Effective work function from the thickness intercept of flat-band voltage

Statement

A metal gate lies on an oxide on uniformly doped silicon. The only charge in the oxide is a fixed sheet charge Q per area at the silicon-oxide interface. The flat-band voltage is then

V_FB = (Φ_eff − Φ_Si)/e − Q EOT/ε_SiO₂.   (1)

If Q, Φ_eff and Φ_Si are the same for a series of oxide thicknesses, V_FB against EOT is a straight line with slope m and zero-thickness intercept V₀, and

Q = −ε_SiO₂ m,   Φ_eff = Φ_Si + e V₀.   (2)

The intercept fixes the difference Φ_eff − Φ_Si, so Φ_Si must be known from the doping to obtain Φ_eff itself.

Conventions

The elementary charge e is positive. Work functions are energies, and Q carries its sign. The gate voltage V is measured from the silicon bulk, so that eV = E_F,Si − E_F,gate, where E_F is the Fermi level on the electron energy scale. Flat band means that the field is zero throughout the silicon.

The x axis runs from the gate surface at x = 0 to the silicon surface at x = t. Fields and displacements are positive along +x. The oxide has physical thickness t and uniform permittivity ε, and its equivalent oxide thickness is EOT = t ε_SiO₂/ε.

Φ_M is the work function of the gate metal and Φ_Si that of the silicon at flat band, each measured from the local vacuum level at its own surface. Dipole layers at the two interfaces shift the local vacuum level by a total energy δ, counted positive when the level rises from gate to silicon. The effective work function is Φ_eff = Φ_M + δ.

Worked example: a tungsten gate on silicon oxynitride

The films are 1.5 to 4.0 nm thick. The model assumes a relative permittivity of 5.0 for the oxynitride, a reference value ε_SiO₂/ε₀ of 3.9 for EOT, and Φ_Si = 4.95 eV for every sample. The flat-band voltages are constructed readings, so the results describe this model and not a measured stack.

t = 1.5 nm: EOT = 1.17 nm, V_FB = -0.460 V, fitted line -0.459 V
t = 2.0 nm: EOT = 1.56 nm, V_FB = -0.493 V, fitted line -0.495 V
t = 3.0 nm: EOT = 2.34 nm, V_FB = -0.569 V, fitted line -0.567 V
t = 4.0 nm: EOT = 3.12 nm, V_FB = -0.639 V, fitted line -0.640 V

The line is an unweighted least-squares fit. With u = EOT and bars for means over the four films,

m = Σ(u − ū)(V_FB − V̄_FB)/Σ(u − ū)²,   V₀ = V̄_FB − m ū.

This gives m = −0.0926 V/nm and V₀ = −0.351 V. Equation (2) turns them into Q/e = 2.00 × 10¹² cm⁻² and Φ_eff = 4.60 eV. The slope is negative, so the fixed charge is positive.

The plot below shows the four constructed readings against EOT, for a relative permittivity of 5.0 in the oxynitride, together with the fitted line continued to zero thickness. The readings lie close to the line, which reaches V₀ at EOT = 0, above all four of them.

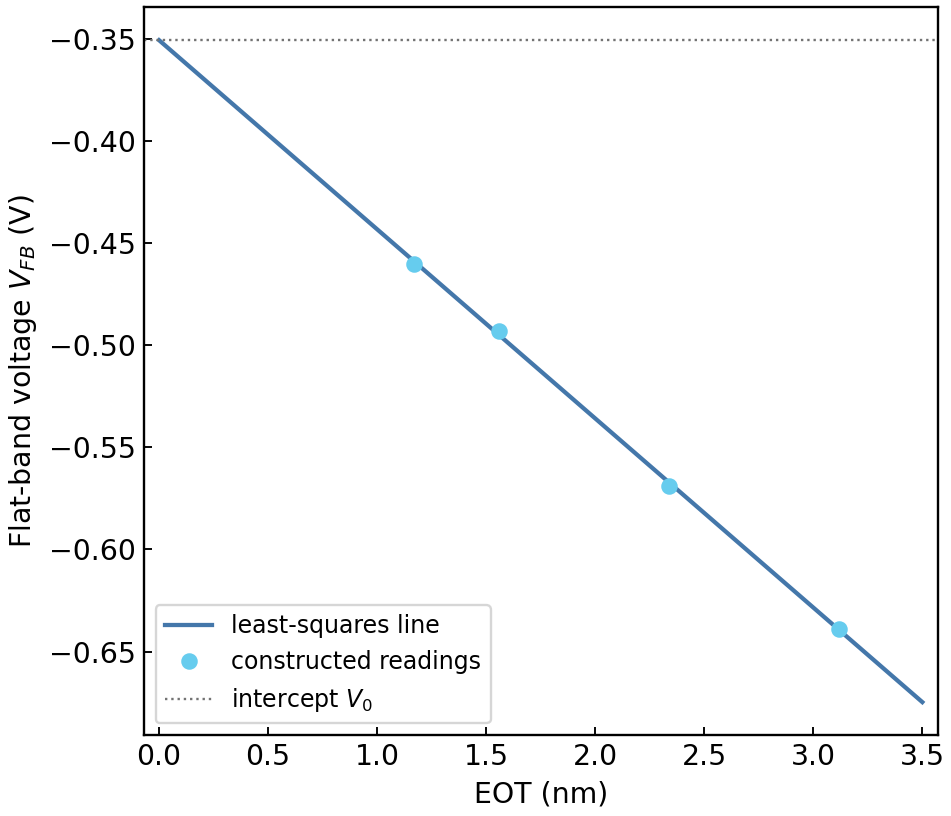

If the reading of the thinnest film were used in place of V₀, the inferred Φ_eff would be lower by 0.109 eV. Extrapolation to zero thickness removes this contribution of the fixed charge.

First derivation: Gauss's law and the alignment of levels

Step 1. Find the oxide field. At flat band the displacement in the silicon is zero. Gauss's law across the charged interface reads

D_Si − D_ox = Q.

Hence D_ox = −Q. There is no other charge in the oxide, so D_ox is constant there and the field is E_ox = −Q/ε. For positive Q it points from the interface towards the gate.

Step 2. Find the potential drop across the oxide. The potential at the gate side minus that at the silicon side is

∫₀ᵗ E_ox dx = −Q t/ε.

Step 3. Follow the local vacuum level from gate to silicon. An electron has potential energy −e times the electrostatic potential. The drop in potential found in step 2 therefore raises the level by −eQt/ε, and the dipoles raise it by δ:

E_vac,Si − E_vac,gate = δ − eQt/ε.

Step 4. Insert the Fermi levels. By definition of the work functions, E_F,gate = E_vac,gate − Φ_M and E_F,Si = E_vac,Si − Φ_Si. Their difference gives

eV_FB = E_F,Si − E_F,gate = Φ_M + δ − Φ_Si − eQt/ε.

Step 5. Replace Φ_M + δ by Φ_eff and t/ε by EOT/ε_SiO₂, then divide by e. The result is equation (1).

Second derivation: reversible work of charging the gate

This route follows no level through the stack. It writes the free energy per area as a function of the gate charge and obtains the voltage as a derivative.

Step 1. Let the gate carry charge σ per area. Neutrality of the whole stack gives the silicon charge σ_S = −(σ + Q). A source at voltage V that moves dσ from silicon to gate does the work V dσ. For a reversible transfer at constant temperature this equals the change of free energy, so V = dU/dσ.

Step 2. Count the transfer energy. Charging the gate by dσ takes dσ/e electrons per area out of the gate and puts them into the silicon. Each costs Φ_M to remove, gains δ in crossing the dipole layers and releases Φ_Si on entry. The contribution to U is σ(Φ_eff − Φ_Si)/e.

Step 3. Count the oxide field energy. The displacement in the oxide equals σ, so the energy per area is

∫₀ᵗ σ²/(2ε) dx = σ²t/(2ε).

Step 4. Count the silicon energy. The work Φ_Si per electron has already been included. What remains of the local free energy density has its minimum at zero space charge ρ, because the derivative of the free energy with respect to electron number is the Fermi level of neutral silicon. To second order in ρ it is λ²ρ²/(2ε_S), where ε_S is the silicon permittivity and the length λ expresses the curvature at the minimum.

Let z = x − t be the depth in the silicon. With ρ = dD/dz, the silicon energy per area is

F = ∫₀^∞ [D² + λ²(dD/dz)²]/(2ε_S) dz,

with D(0) = −σ_S and D → 0 at great depth. Minimising F requires D = λ² d²D/dz², hence D = −σ_S exp(−z/λ). The two terms of the integrand then contribute equally, and

F = λσ_S²/(2ε_S) = λ(σ + Q)²/(2ε_S).

Step 5. Add the three parts and differentiate:

U(σ) = σ(Φ_eff − Φ_Si)/e + σ²t/(2ε) + λ(σ + Q)²/(2ε_S),

V = dU/dσ = (Φ_eff − Φ_Si)/e + σt/ε + λ(σ + Q)/ε_S.

Step 6. Impose flat band. Zero field in the silicon means σ_S = 0, so σ = −Q. The silicon term vanishes whatever the value of λ. Terms of higher order in ρ would add to F terms of higher order in σ_S, whose derivatives also vanish at σ_S = 0. What is left is

V_FB = (Φ_eff − Φ_Si)/e − Qt/ε.

With t/ε = EOT/ε_SiO₂ this is equation (1).

What each route assumes

Both routes take a laterally uniform stack, a linear dielectric of uniform permittivity, a charge sheet of zero thickness at the silicon interface and dipole steps that do not depend on the oxide field.

The first route also needs a well-defined Fermi level in each electrode and a local vacuum level that can be followed across the oxide. It makes no use of how silicon responds to charge, since it treats the flat-band state alone.

The second route also needs reversible charge transfer, hence no dissipation by leakage during charging, and a silicon free energy that is smooth about a stable neutral state. It needs the energies of states near flat band, because the voltage is a derivative.

What the straight line assumes

Equation (1) holds for each film separately. Reading Q and Φ_eff from the line requires in addition that they do not change with thickness. Suppose instead that Q = Q₀ + a/EOT with constants Q₀ and a. Then

V_FB = (Φ_eff − Φ_Si)/e − a/ε_SiO₂ − Q₀ EOT/ε_SiO₂.

The plot is still straight, but its intercept is displaced by −a/ε_SiO₂. Straightness therefore does not prove that Q is constant.

A uniform volume charge density ρ_ox in the oxide does bend the plot. By steps 1 and 2 of the first derivation, a slice ρ_ox dx at distance x from the gate produces a field between itself and the gate, and shifts V_FB by −xρ_ox dx/ε. Integration from 0 to t gives −ρ_ox t²/(2ε), a term quadratic in EOT when ε and ρ_ox are the same in all films.

The intercept contains Φ_M and δ as a sum. A change of gate metal work function and an equal change of the dipole step give the same line, so the plot determines Φ_eff and not its two parts.